Spin sums and energy projectors for free Dirac spinors: are there two different "positive-energy" projectors?

Question

For a free Dirac particle I can form (m + p̸)/2m from the spin sum Σ u ū, and I can also form (E + 𝛂·𝐩 + βm)/2E from the Hamiltonian. Both leave the spinors u unchanged. Are they the same operator? If not, which one belongs in a no-pair projection, and how much of the 1s orbital of hydrogen-like Bi does that projection remove?

Answer

They are different operators. The first is covariant but not Hermitian when 𝐩 ≠ 0. The second is Hermitian and sorts states of one fixed momentum by the sign of their energy, so it is the one to apply to an orbital. Both follow from the spin sums.

Conventions

Units are ħ = c = 1, the metric is (+,−,−,−), and m > 0. Bold letters are three-vectors, p = |𝐩|, and E = +√(p² + m²). I use the Dirac representation and write 4×4 matrices in 2×2 blocks, with rows separated by semicolons:

β = γ⁰ = [1, 0; 0, −1], 𝛂 = [0, 𝛔; 𝛔, 0], 𝛄 = γ⁰𝛂.

With S = 𝛔·𝐩, the Pauli algebra gives S² = p² = (E + m)(E − m). Also

p̸ = γ⁰E − 𝛄·𝐩 = [E, −S; S, −E],
p̸² = E² − p² = m².

The adjoint spinor is ū = u†γ⁰.

1. The spinors

Insert u exp(−ip·x) and v exp(+ip·x), with p·x = Et − 𝐩·𝐱, into the free Dirac equation. The results are

(p̸ − m)u = 0, (p̸ + m)v = 0.

Since (p̸ − m)(p̸ + m) = p̸² − m² = 0, solutions are obtained by applying p̸ + m or m − p̸ to constant spinors. Let χₛ, s = 1, 2, be an orthonormal basis of two-component spinors, and take

u(𝐩,s) = (p̸ + m)(χₛ, 0)/√(E + m) = (√(E + m) χₛ, Sχₛ/√(E + m)),
v(𝐩,s) = (m − p̸)(0, χₛ)/√(E + m) = (Sχₛ/√(E + m), √(E + m) χₛ).

Using S² = (E + m)(E − m), the norms are

u†u = v†v = (E + m) + (E − m) = 2E,
ūu = (E + m) − (E − m) = 2m, v̄v = −2m.

2. The spin sums

Because Σₛ χₛχₛ† = 1,

Σₛ u u† = [E + m, S; S, E − m],
Σₛ v v† = [E − m, S; S, E + m].

Multiplication by γ⁰ from the right changes the sign of the second column of blocks:

Σₛ u ū = [E + m, −S; S, −E + m] = p̸ + m,
Σₛ v v̄ = [E − m, −S; S, −E − m] = p̸ − m.

3. The covariant projectors

Define P± = (m ± p̸)/2m. From p̸² = m²,

P±² = (2m² ± 2mp̸)/4m² = P±,
P₊P₋ = (m² − p̸²)/4m² = 0,
P₊ + P₋ = 1.

So P₊ and P₋ are complementary projectors. In terms of spinors,

P₊ = Σₛ u ū/2m, P₋ = −Σₛ v v̄/2m,

and their sum is the completeness relation Σₛ (u ū − v v̄) = 2m.

Two properties matter for your question. First, p̸† = γ⁰p̸γ⁰ = γ⁰E + 𝛄·𝐩, which differs from p̸ when 𝐩 ≠ 0, so P± are then not Hermitian. Second, v(𝐩,s) multiplies exp(+iEt − i𝐩·𝐱), a wave of energy −E and momentum −𝐩. Thus P₊ and P₋ separate spinors that belong to opposite momenta.

4. The projectors at fixed momentum

At momentum 𝐩 the free Hamiltonian is the Hermitian matrix

h = 𝛂·𝐩 + βm = [m, S; S, −m], with h² = p² + m² = E².

Define Λ± = (E ± h)/2E. Then

Λ±² = (E² ± 2Eh + h²)/4E² = Λ±,
Λ₊Λ₋ = (E² − h²)/4E² = 0,
Λ₊ + Λ₋ = 1,
hΛ± = (Eh ± E²)/2E = ±EΛ±.

These are Hermitian projectors on energy +E and −E at the same momentum.

To connect them with the spin sums, use 𝛄γ⁰ = −γ⁰𝛄 = −𝛂:

(p̸ + m)γ⁰ = E − 𝛄·𝐩 γ⁰ + mγ⁰ = E + 𝛂·𝐩 + βm.

Hence

Λ₊(𝐩) = (p̸ + m)γ⁰/2E = Σₛ u(𝐩,s)u†(𝐩,s)/2E = (m/E)P₊γ⁰.

For the other sign, momentum 𝐩 requires the spinors v(−𝐩,s). Replacing S by −S in Σₛ v v† gives

Σₛ v(−𝐩,s)v†(−𝐩,s) = [E − m, −S; −S, E + m] = E − h = 2EΛ₋(𝐩).

5. The 1s orbital

Take a fixed point nucleus of charge number Z = 83 and one electron, with potential −ζ/r, where ζ is Z times the fine-structure constant. Set

ν = √(1 − ζ²), λ = ζm, b = (1 − ν)/ζ, g(r) = r^(ν−1) exp(−λr).

With 𝐧 = 𝐫/r, the unnormalised 1s orbital is

ψ(𝐫) = g(r)(χ, ib 𝛔·𝐧 χ), χ†χ = 1, with energy νm.

To verify this, let 𝛔·(−i∇) act on each component. The Dirac equation reduces to

−g′ = (νm + m + ζ/r) b g,
b(g′ + 2g/r) = (νm − m + ζ/r) g.

Since g′ = [(ν − 1)/r − λ]g, the first equation needs 1 − ν = ζb and λ = (1 + ν)mb. The second needs b(1 + ν) = ζ and bλ = (1 − ν)m. All four hold because ζ² = (1 − ν)(1 + ν).

Next, go to momentum space. Integrated over the directions of 𝐫, exp(−i𝐩·𝐫) gives 4πj₀(pr), and 𝐧 exp(−i𝐩·𝐫) gives −4πi(𝐩/p)j₁(pr), where j₀ and j₁ are spherical Bessel functions. Apart from a common constant,

φ(𝐩) = (Gχ, bF (S/p)χ), G = ∫ r²j₀(pr)g dr, F = ∫ r²j₁(pr)g dr,

with r running from 0 to ∞. Put p = λ tan θ and use, for q > 0,

∫ r^(q−1) exp(−λr + ipr) dr = Γ(q)(λ − ip)^(−q) = Γ(q)(cos θ/λ)^q exp(iqθ).

Inserting j₀(x) = sin x/x and j₁(x) = sin x/x² − cos x/x gives G = KA and F = KB, where

K = Γ(ν)(cos θ/λ)^(ν+1)/p,
A = ν sin((ν + 1)θ),
B = sin(νθ)/sin θ − ν cos((ν + 1)θ).

6. The part removed by the no-pair projection

The free no-pair projection replaces φ(𝐩) by Λ₊(𝐩)φ(𝐩). The density it removes is

φ†Λ₋φ = [(E − m)G² + (E + m)b²F² − 2pbGF]/2E.

Because p = √(E − m)√(E + m), this is a perfect square:

φ†Λ₋φ = [√((E − m)/2E) G − √((E + m)/2E) bF]².

The measure p²K² dp is proportional to (cos θ)^(2ν) dθ. The removed fraction of the norm is therefore

w = ∫ (cos θ)^(2ν) D² dθ / ∫ (cos θ)^(2ν) (A² + b²B²) dθ,
D = √((1 − η)/2) A − √((1 + η)/2) bB,
η = m/E = 1/√(1 + ζ² tan²θ),

with θ running from 0 to π/2 in both integrals.

7. Numbers for hydrogen-like Bi

ζ = 0.6057
ν = 0.7957
b = 0.3373
w = 0.186 %

The projected orbital retains 99.81 % of the original norm.

For comparison, the lower two components carry the fraction b²/(1 + b²) = (1 − ν)/2 = 10.2 % of the norm. This is larger than w: removing the negative-energy part is not the same as deleting the lower components, since Λ₊ keeps the lower components that belong to u(𝐩,s).

The plot below shows both fractions for the 1s orbital of a point nucleus as functions of Z, on a logarithmic vertical scale. Both grow with Z, and w stays below the fraction in the lower components throughout the range shown. It also rises more steeply, so the ratio of the two is closer to 1 for heavy nuclei than for light ones.

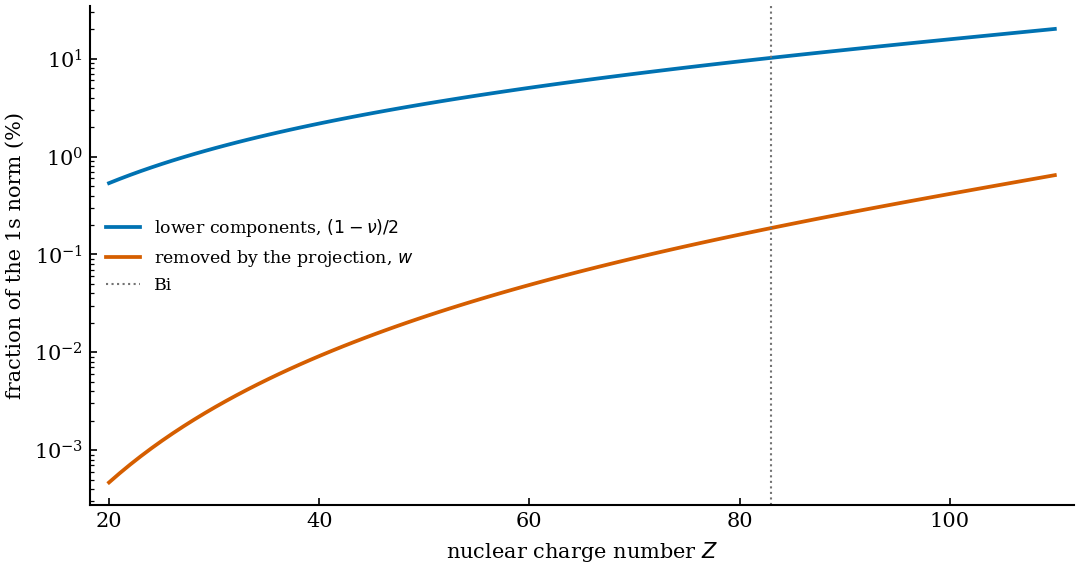

The orbital has positive energy νm, yet w is not zero. There is no contradiction: νm is an eigenvalue of the Hamiltonian with the nuclear potential, while Λ±(𝐩) refer to the sign of the free energy.